Appendix: Charge injected by a 900 nm pulse in a GaAs detector

PROBLEM

A rectangular laser pulse of vacuum wavelength λ = 900 nm and duration t_p = 1 ps enters a GaAs layer of thickness L = 0.3 mm at 300 K. The intensity just inside the front face is I₀ = 10⁹ W cm⁻². The band gap is E_g = 1.42 eV (300 K; compiled value, Wing 2021). The linear tail absorption coefficient α = 10 cm⁻¹ and the two-photon coefficient β = 2 × 10⁻⁸ cm W⁻¹ are assumed, so the results belong to this model detector.

Find the transmitted intensity, the pair densities generated at both faces, and the number of pairs generated per unit area.

Premises: The beam is a plane wave making a single pass, with no reflection at the back face. Pulse spreading and free-carrier absorption are neglected, and α and β are constant. Each photon lost linearly creates one electron–hole pair, with the lattice supplying the missing energy. Each two-photon event also creates one pair.

SOLUTION

1. Photon energy

hν = hc/λ = 1.38 eV. Thus hν < E_g < 2hν: one photon falls short of the gap, and two exceed it.

2. Intensity

At fixed time relative to the pulse front,

dI/dz = −αI − βI².

Put u = 1/I. Then du/dz = αu + β, or

d(u e^(−αz))/dz = β e^(−αz).

Integrating from u(0) = 1/I₀ gives

u = e^(αz)/I₀ + (β/α)(e^(αz) − 1).

Inversion gives the depth law

I(z) = I₀ e^(−αz)/D(z),
D(z) = 1 + (βI₀/α)(1 − e^(−αz)).

Here αL = 0.300 and βI₀/α = 2, both dimensionless. Hence D(L) = 1.52 and

I(L) = 4.88 × 10⁸ W cm⁻².

3. Pair density

The linear power loss per volume, αI, uses hν per pair. The two-photon loss, βI², uses 2hν per pair. The generation rate is therefore

G = αI/(hν) + βI²/(2hν).

Each depth is illuminated for t_p at constant intensity, so the generated density is n(z) = t_p G(z):

n(0) = 9.06 × 10¹⁶ cm⁻³,
n(L) = 3.29 × 10¹⁶ cm⁻³.

The generated pair density n(z) is plotted against depth, with its linear and two-photon parts, for λ = 900 nm, t_p = 1 ps, I₀ = 10⁹ W cm⁻², α = 10 cm⁻¹ and β = 2 × 10⁻⁸ cm W⁻¹. The two parts are equal at the front face, where βI₀/α = 2. Deeper in the layer the two-photon part falls faster, because it varies as I² rather than I, and linear absorption supplies most of the pairs.

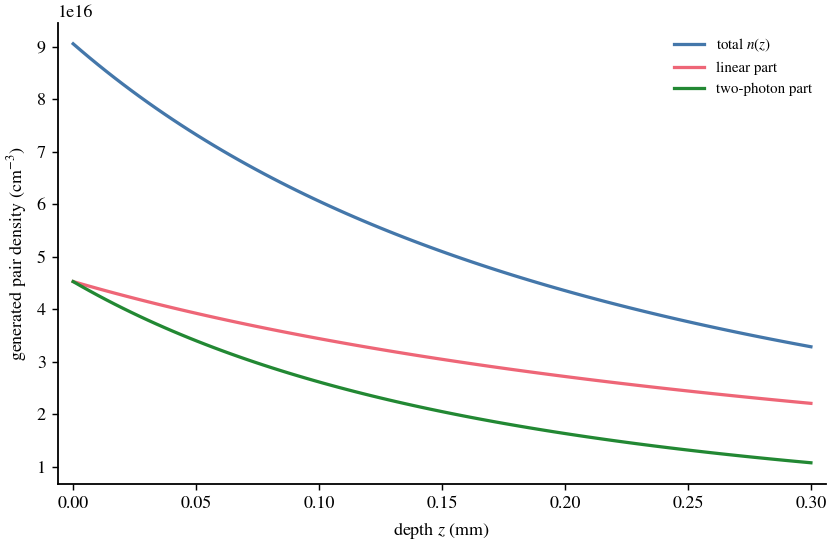

4. Pairs per unit area

Since dD/dz = βI₀ e^(−αz), the depth law can be written I = (1/β) d(ln D)/dz. The linearly absorbed intensity is thus

S₁ = ∫₀ᴸ αI dz = (α/β) ln D(L) = 2.09 × 10⁸ W cm⁻².

The total absorbed intensity is I₀ − I(L), which leaves for two-photon absorption

S₂ = I₀ − I(L) − S₁ = 3.03 × 10⁸ W cm⁻².

Counting one pair per hν in S₁ and one per 2hν in S₂,

N = (t_p/hν)(S₁ + S₂/2)
  = [t_p/(2hν)] [I₀ − I(L) + (α/β) ln D(L)].

With t_p in s, hν in J and intensities in W cm⁻², the result has the unit cm⁻²:

N = 1.63 × 10¹⁵ cm⁻².

The two-photon share of the pairs is (S₂/2)/(S₁ + S₂/2) = 42.1 %.

RESULT

The layer transmits 48.8 % of the entering intensity and generates 1.63 × 10¹⁵ pairs per cm². The generated density falls from front to back by the factor n(0)/n(L) = 2.75.